## Operator-splitting error of sublattice parallel kinetic Monte Carlo

### Premises and conventions

Consider a periodic square lattice of $N$ sites, with lengths measured in lattice spacings. A configuration $\sigma$ lists the occupations $n_i\in\{0,1\}$. An event $a$ turns $\sigma$ into $\sigma^a$ at the rate $c_a(\sigma)$. We make three assumptions.

1. Each event has a support $S_a$ of at most $m$ sites. The occupations in $S_a$ determine its rate and outcome, and it leaves all other sites unchanged.
2. Each event is anchored at a site, and its support lies within $r$ spacings of the anchor along each axis. The integer $r\ge1$ is the interaction range. Each site anchors $\nu$ events and belongs to at most $q$ supports.
3. The rules are the same at every site and at all times, and $0\le c_a\le c$.

The generator of this Markov process acts on an observable $f(\sigma)$ as

$$L=\sum_a L_a,\qquad (L_af)(\sigma)=c_a(\sigma)\,[f(\sigma^a)-f(\sigma)].$$

Observables are column vectors and the initial distribution $p$ is a row vector, so the mean of $f$ at time $t$ is $p\,e^{tL}f$. In a product of exponentials the leftmost factor is therefore the earliest stage. We use the norm $\|f\|=\max_\sigma|f(\sigma)|$ and the matrix norm it induces. Then $\|L_a\|\le2c$, and the exponential of a generator over a nonnegative time is a stochastic matrix of norm 1.

If $S_a$ and $S_b$ are disjoint, neither event alters the rate or outcome of the other, and

$$(L_aL_bf)(\sigma)=c_a(\sigma)c_b(\sigma)\,[f(\sigma^{ab})-f(\sigma^a)-f(\sigma^b)+f(\sigma)].$$

The right side is symmetric in $a$ and $b$. With $[X,Y]=XY-YX$,

$$[L_a,L_b]=0\quad\text{if } S_a\cap S_b=\emptyset. \tag{1}$$

### The sublattice schemes

Cut the lattice into an even number of strips, each $w\ge2r$ columns wide, and assign the strips alternately to groups 1 and 2. A strip owns the events anchored in it. Summing the $L_a$ of each group gives $L=L_1+L_2$.

Anchors in different strips of one group are at least $w+1>2r$ columns apart, so their supports are disjoint. By (1) the generators of these strips commute, and $e^{\tau L_1}$ factorizes into one exponential per strip, as does $e^{\tau L_2}$. Independent kinetic Monte Carlo runs of duration $\tau$, one per strip, thus sample $e^{\tau L_1}$ or $e^{\tau L_2}$ in parallel. Changed occupations are passed to the neighbouring strips after each stage.

One cycle advances the time by $\tau$. The Lie and Strang cycles are

$$V_{\rm L}=e^{\tau L_1}e^{\tau L_2},\qquad V_{\rm S}=e^{\tau L_1/2}\,e^{\tau L_2}\,e^{\tau L_1/2}.$$

Order symbols below refer to $\tau\to0$ on a fixed lattice at a fixed final time.

### Error of one cycle

Expanding the exponentials gives

$$V_{\rm L}=1+\tau L+\tfrac{\tau^2}{2}\left(L_1^2+2L_1L_2+L_2^2\right)+O(\tau^3),$$

whereas $L^2=L_1^2+L_1L_2+L_2L_1+L_2^2$. Subtraction leaves

$$V_{\rm L}-e^{\tau L}=\tfrac{\tau^2}{2}\,C+O(\tau^3),\qquad C=[L_1,L_2]. \tag{2}$$

A form without a remainder follows from $U(s)=e^{sL_1}e^{sL_2}$, which obeys $U'=LU+[e^{sL_1},L_2]\,e^{sL_2}$ with $U(0)=1$. The derivative of $e^{(s-u)L_1}L_2e^{uL_1}$ with respect to $u$ is $-e^{(s-u)L_1}Ce^{uL_1}$, so

$$[e^{sL_1},L_2]=\int_0^s e^{(s-u)L_1}\,C\,e^{uL_1}\,du.$$

Solving the equation for $U$ by variation of constants yields

$$V_{\rm L}-e^{\tau L}=\int_0^\tau\! ds\int_0^s\! du\; e^{(\tau-s)L}\,e^{(s-u)L_1}\,C\,e^{uL_1}e^{sL_2}. \tag{3}$$

In $V_{\rm S}$ the products $L_1L_2$ and $L_2L_1$ each carry the coefficient $\tau^2/2$, so $V_{\rm S}$ agrees with $e^{\tau L}$ through second order. Its $\tau^3$ coefficient is

$$\tfrac16(L_1^3+L_2^3)+\tfrac18(L_1^2L_2+L_2L_1^2)+\tfrac14L_1L_2L_1+\tfrac14(L_1L_2^2+L_2^2L_1).$$

In $L^3/6$ each of the eight ordered triple products has the coefficient $1/6$. Hence $V_{\rm S}-e^{\tau L}=\tau^3K+O(\tau^4)$, with

$$\begin{aligned}K&=\tfrac1{12}\left(L_2^2L_1-2L_2L_1L_2+L_1L_2^2\right)-\tfrac1{24}\left(L_1^2L_2-2L_1L_2L_1+L_2L_1^2\right)\\&=-\tfrac1{12}[L_2,C]-\tfrac1{24}[L_1,C].\end{aligned} \tag{4}$$

### Weak global error

The weak error is the error of a mean value. After $M$ cycles, at the time $t=M\tau$, it is $E(f)=p\,(V^M-e^{tL})f$. For either scheme,

$$V^M-e^{tL}=\sum_{l=0}^{M-1}V^l\,(V-e^{\tau L})\,e^{(M-1-l)\tau L}, \tag{5}$$

because consecutive terms of the sum cancel in pairs.

Write $V-e^{\tau L}=\tau^{\kappa+1}G+O(\tau^{\kappa+2})$, where $\kappa=1$, $G=C/2$ for Lie splitting and $\kappa=2$, $G=K$ for Strang splitting. The outer factors in (5) have norm 1 and there are $t/\tau$ terms, so $\|V^M-e^{tL}\|=O(\tau^\kappa)$.

The same estimate holds for every $l\le M$. Replacing $V^l$ by $e^{l\tau L}$ in (5) therefore changes the sum by $O(\tau^{2\kappa})$. What remains is a Riemann sum, which differs from its integral by a relative order $\tau$:

$$E(f)=\tau^\kappa\int_0^t p\,e^{sL}\,G\,e^{(t-s)L}f\,ds+O(\tau^{\kappa+1}). \tag{6}$$

The weak global error is thus $O(\tau)$ for Lie splitting and $O(\tau^2)$ for Strang splitting.

### The commutator lives on the strip boundaries

Call $(a,b)$ a crossing pair if $a$ belongs to group 1, $b$ belongs to group 2, and their supports overlap. By (1),

$$C=\sum_{\text{crossing pairs}}[L_a,L_b].$$

The anchors of a crossing pair are at most $2r$ columns apart, so $a$ is anchored in one of the $2r$ columns next to a boundary on the side of group 1. The boundaries have the total length $N/w$, which leaves at most $2r\nu N/w$ choices of $a$. Each support overlaps at most $mq$ supports. The number of crossing pairs therefore obeys

$$N_\times\le 2\nu mq\,N\,\frac rw. \tag{7}$$

### Error per site

Let $\epsilon_i=E(n_i)$ be the error of the mean occupation of site $i$. Define the error per site and the coverage error by

$$\bar\epsilon=\frac1N\sum_i|\epsilon_i|,\qquad \delta\theta=\frac1N\sum_i\epsilon_i,$$

so that $|\delta\theta|\le\bar\epsilon$. To turn (7) into a bound on $\bar\epsilon$, we must limit how far a disturbance made at a boundary spreads.

Let $\delta_jf$ be the largest change in $|f(\sigma)-f(\sigma')|$ over pairs of configurations that differ at site $j$ and agree elsewhere. Changing the sites of $S_a$ one at a time gives

$$\|L_af\|\le c\sum_{j\in S_a}\delta_jf.$$

Let $W$ be a product of exponentials of $L$, $L_1$ and $L_2$ whose durations add up to $t'$. It can be realized by giving each active event a Poisson clock of rate $c$. At each ring a uniform random number decides whether the event is executed, with probability $c_a(\sigma)/c$.

Run two copies with the same clocks and random numbers, starting from configurations that differ at $j$. Define a random set $J$ that starts as $\{j\}$ and absorbs $S_a$ whenever clock $a$ rings while $S_a$ intersects $J$. By assumption 1 the copies agree outside $J$, and $J$ does not depend on the starting configurations. Thus $\delta_j(Wn_i)$ is at most the probability that $i\in J$ at the end.

At most $q|J|$ supports intersect $J$, and each ring adds at most $m$ sites. The mean size therefore satisfies $d\langle|J|\rangle/dt'\le\lambda\langle|J|\rangle$ with $\lambda=mqc$, and

$$\sum_i\delta_j(Wn_i)\le\langle|J|\rangle\le e^{\lambda t'}.$$

It follows that $\sum_i\|L_bWn_i\|\le mc\,e^{\lambda t'}$. Each further factor $L_a$ multiplies this bound by $2c$, and a commutator contains two products, so

$$\sum_i\big\|[L_a,L_b]\,Wn_i\big\|\le4mc^2e^{\lambda t'}. \tag{8}$$

Now insert (3) into (5). The factors to the left of $C$ are stochastic and cannot increase the norm. Those to its right form a product $W$ of duration $t'\le t+\tau$. The double integral covers the area $\tau^2/2$, and there are $t/\tau$ terms. Combining (7) and (8) and dividing by $N$ gives

$$\boxed{\;\bar\epsilon_{\rm L}\le4\nu m^2q\,c^2\,t\,e^{\lambda(t+\tau)}\;\tau\,\frac rw\;} \tag{9}$$

This holds for every $\tau$ and every lattice size under assumptions 1 to 3 and $w\ge2r$.

For Strang splitting, each nested commutator in (4) is a sum over a crossing pair and a third event. By (1) the third event must overlap one member of the pair, which leaves at most $2mq$ choices. Each term contains four triple products and contributes at most $16mc^3e^{\lambda t}$ to the sum over sites. The magnitudes of the two coefficients in (4) add up to $1/8$, so (6) gives

$$\boxed{\;\bar\epsilon_{\rm S}\le8\nu m^3q^2c^3\,t\,e^{\lambda t}\;\tau^2\,\frac rw+O(\tau^3)\;} \tag{10}$$

At fixed $t$ and to leading order in $\tau$, these bounds stay constant if $\tau$ is scaled in proportion to $w$ for Lie splitting and to $\sqrt w$ for Strang splitting.

### Cancellation in lattice averages

Let $R$ shift an observable by $w$ columns. The shift interchanges the groups, so $R$ commutes with $L$ and $RCR^{-1}=-C$. If $pR=p$ and $Rf=f$, then

$$p\,e^{sL}Ce^{(t-s)L}f=p\,e^{sL}RCR^{-1}e^{(t-s)L}f=-p\,e^{sL}Ce^{(t-s)L}f.$$

The first-order term of (6) then vanishes. For a translation-invariant initial state, the Lie coverage error $\delta\theta$ is consequently $O(\tau^2)$. For such a state, $pR=p$ and $CR=-RC$ also show that the first-order term of (6) changes sign when $n_i$ is replaced by $Rn_i$. Sites $w$ columns apart therefore have equal and opposite first-order errors, which cancel in $\delta\theta$ but add in $\bar\epsilon$.

### Illustration: submonolayer growth of Cu on Cu(100)

We assume a model with a square lattice of adsorption sites, no lateral binding and no second layer. The surface is empty at first, and atoms fill each empty site at the rate $F$. Each site also exchanges its occupation with its right neighbour and with its upper neighbour, each at the rate $k$, so an adatom hops to any adjacent empty site at the rate $k$. The assumptions hold with $r=1$, $\nu=3$, $m=2$ and $q=5$.

**Equations for the mean occupations.** Deposition at $i$ gives $L_a(1-n_i)=-F(1-n_i)$, and exchange across a bond $ij$ gives $L_an_i=k(n_j-n_i)$. Both are linear, so the equations for the means close in every stage. The vacancy probability $v_x$ depends on the column $x$ alone and has the period $2w$, and exchanges along the strips leave it unchanged. While group $\alpha$ is active,

$$\dot v=A_\alpha v,\qquad A_\alpha=kD_\alpha-FP_\alpha,\qquad D_\alpha=-\sum_{x\in\alpha}(\mathbf e_x-\mathbf e_{x+1})(\mathbf e_x-\mathbf e_{x+1})^{\mathsf T}.$$

Here $\mathbf e_x$ are the $2w$ unit vectors, indexed cyclically, and $P_\alpha$ projects on the columns of group $\alpha$. Let $\mathbf 1$ be the vector of ones, $\chi_\alpha=P_\alpha\mathbf 1$, $D=D_1+D_2$ and $A=A_1+A_2=kD-F$. Since $D_\alpha\mathbf 1=0$, we have $A_\alpha\mathbf 1=-F\chi_\alpha$, and the unsplit coverage is $\theta=1-e^{-Ft}$.

The matrices $e^{\tau A_\alpha}$ have nonnegative entries and row sums of at most 1, so the argument leading to (6) applies to them. The earliest stage now stands on the right, and the Lie cycle is $e^{\tau A_2}e^{\tau A_1}$. The occupation error is minus the vacancy error:

$$\epsilon=-\tau^\kappa\int_0^te^{(t-s)A}\,G\,\mathbf 1\,e^{-Fs}\,ds+O(\tau^{\kappa+1}). \tag{11}$$

Here $G=[A_2,A_1]/2$ for Lie splitting, and $G=K$ with $A_\alpha$ in place of $L_\alpha$ for Strang splitting.

**Lie error per site.** From $P_2\chi_1=P_1\chi_2=0$ and $D_1\chi_2=-D_1\chi_1$ we obtain

$$[A_2,A_1]\mathbf 1=-F(A_2\chi_1-A_1\chi_2)=-Fk\,D\chi_1.$$

This vector vanishes except in the two columns adjoining each boundary. The integrand of (11) is now a total derivative, and

$$\epsilon=\frac{\tau F}{2}\,e^{-Ft}\left(e^{ktD}-1\right)\chi_1+O(\tau^2).$$

The matrix $kD$ generates a walk that steps left and right, each at the rate $k$. If $X$ is its displacement after the time $t$, then $(e^{ktD}\chi_1)_x$ is the probability that $x+X$ lies in group 1. At first order, the group that runs first is therefore left with too few atoms and the other with too many.

The magnitude of component $x$ of $(e^{ktD}-1)\chi_1$ is the probability that a walker starting at $x$ ends in the other group. For a given $X$, the fraction of starting columns for which this happens is $d(X)/w$, where $d(X)$ is the distance from $X$ to the nearest multiple of $2w$. Hence

$$\bar\epsilon_{\rm L}=\frac{\tau F}{2}\,e^{-Ft}\,\frac{\langle d(X)\rangle}{w}+O(\tau^2). \tag{12}$$

As the difference of two independent Poisson variables of mean $kt$, $X$ takes the value $l$ with probability $e^{-\xi}I_l(\xi)$, where $\xi=2kt$ is its variance and $I_l$ is the modified Bessel function. For $w\gg\sqrt\xi$, the mean $\langle d\rangle$ tends to $\langle|X|\rangle$. The recurrence $2lI_l=\xi(I_{l-1}-I_{l+1})$ makes the sum for this mean telescope:

$$\langle|X|\rangle=2e^{-\xi}\sum_{l\ge1}lI_l(\xi)=\xi e^{-\xi}\left[I_0(\xi)+I_1(\xi)\right].$$

For strips wide compared with the diffusion length $\sqrt\xi$, the error is thus proportional to $\tau/w$, the scaling of (9). For $w\ll\sqrt\xi$, $X$ becomes uniform modulo $2w$, and $\langle d\rangle/w$ tends to $1/2$.

**Strang coverage error.** Each group owns one boundary bond per period. Unless all three indices coincide,

$$\mathbf 1^{\mathsf T}A_\alpha A_\beta A_\gamma\mathbf 1=F^2k\,\chi_\alpha^{\mathsf T}D_\beta\chi_\gamma,$$

which equals $-F^2k$ for $\alpha=\gamma$ and $+F^2k$ otherwise. Equation (4) then gives $\mathbf 1^{\mathsf T}K\mathbf 1=(4/12-4/24)F^2k=F^2k/6$. Averaging (11) over the $2w$ columns with $\mathbf 1^{\mathsf T}A=-F\mathbf 1^{\mathsf T}$ yields

$$\delta\theta_{\rm S}=-\frac{\tau^2F^2kt\,e^{-Ft}}{12\,w}+O(\tau^3). \tag{13}$$

**Numbers.** Take $k=\Gamma_0e^{-E_b/k_BT}$ with an assumed attempt frequency $\Gamma_0$ of 10¹² s⁻¹ and an assumed barrier $E_b$ of 0.5 eV, so the results belong to the model. At a temperature of 220 K the hop rate is 3.52 s⁻¹. Deposition at 0.2 s⁻¹ per empty site for 0.5 s gives a coverage of 0.0952 monolayer and $\xi$ = 3.52.

The mean $\langle|X|\rangle$ is 1.439, and $\langle d\rangle$ is 1.439 for $w$ = 10 and 1.427 for $w$ = 5. The direct values in the table come from applying the $2w\times2w$ cycle matrices $M$ times to $\mathbf 1$, so they contain no sampling noise.

| Quantity | $w$ = 10, $M$ = 32 | $w$ = 10, $M$ = 64 | $w$ = 5, $M$ = 32 |
|---|---|---|---|
| $\tau$ (ms) | 15.6 | 7.81 | 15.6 |
| $\bar\epsilon_{\rm L}$, direct | 2.03 × 10⁻⁴ | 1.02 × 10⁻⁴ | 4.03 × 10⁻⁴ |
| $\bar\epsilon_{\rm L}$, from (12) | 2.03 × 10⁻⁴ | 1.02 × 10⁻⁴ | 4.03 × 10⁻⁴ |
| $\bar\epsilon_{\rm S}$, direct | 2.92 × 10⁻⁶ | 7.31 × 10⁻⁷ | 5.25 × 10⁻⁶ |
| $\delta\theta_{\rm L}$, direct | −2.88 × 10⁻⁷ | −7.21 × 10⁻⁸ | −5.74 × 10⁻⁷ |
| $\delta\theta_{\rm S}$, direct | −1.29 × 10⁻⁷ | −3.24 × 10⁻⁸ | −2.59 × 10⁻⁷ |
| $\delta\theta_{\rm S}$, from (13) | −1.29 × 10⁻⁷ | −3.24 × 10⁻⁸ | −2.59 × 10⁻⁷ |

The leading terms (12) and (13) agree with the direct values to within one percent. Halving $\tau$ divides the error per site by 2.00 for Lie splitting and by 4.00 for Strang splitting, in accord with first and second order. It divides the Lie coverage error by 4.00, as the cancellation in lattice averages requires. Doubling the strip width halves the number of boundaries per site, and it divides the Lie error per site by 1.98 and the Strang coverage error by 2.00.

The $1/w$ decline of the Lie error per site sets in only beyond $w\approx2\langle|X|\rangle$ = 2.9, where the limits for narrow and wide strips cross. The figure shows (12) as a function of $w$ at $\tau$ = 15.6 ms, $t$ = 0.5 s and $\xi$ = 3.52, together with both limits and the direct values for $w$ = 5 and 10. In the narrowest strips diffusion carries the boundary error across the whole width, and the curve bends toward $\tau Fe^{-Ft}/4$ = 7.07 × 10⁻⁴.

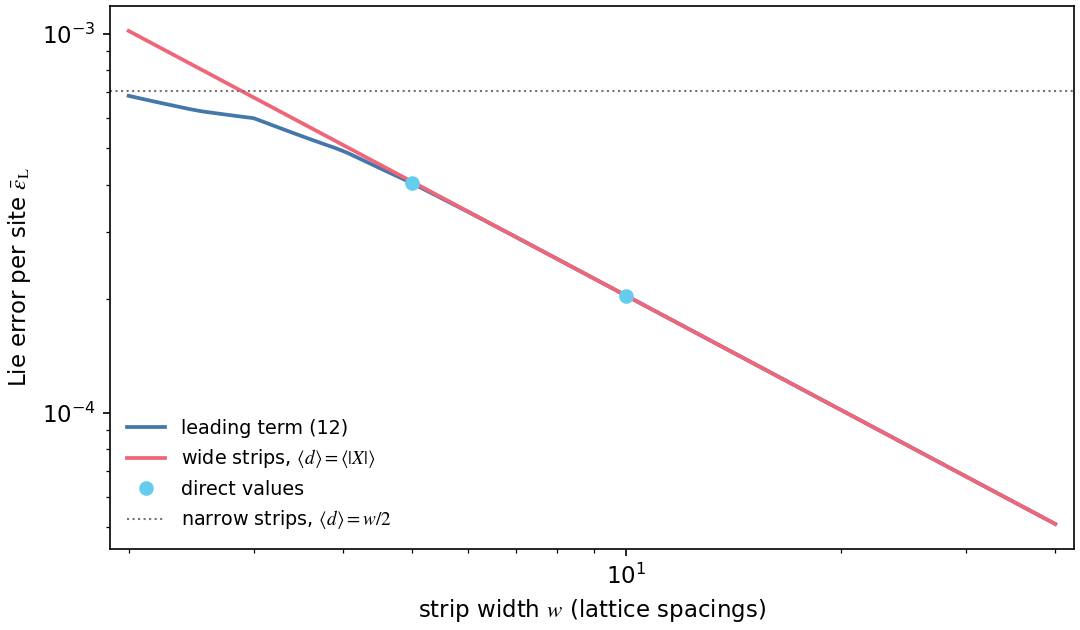

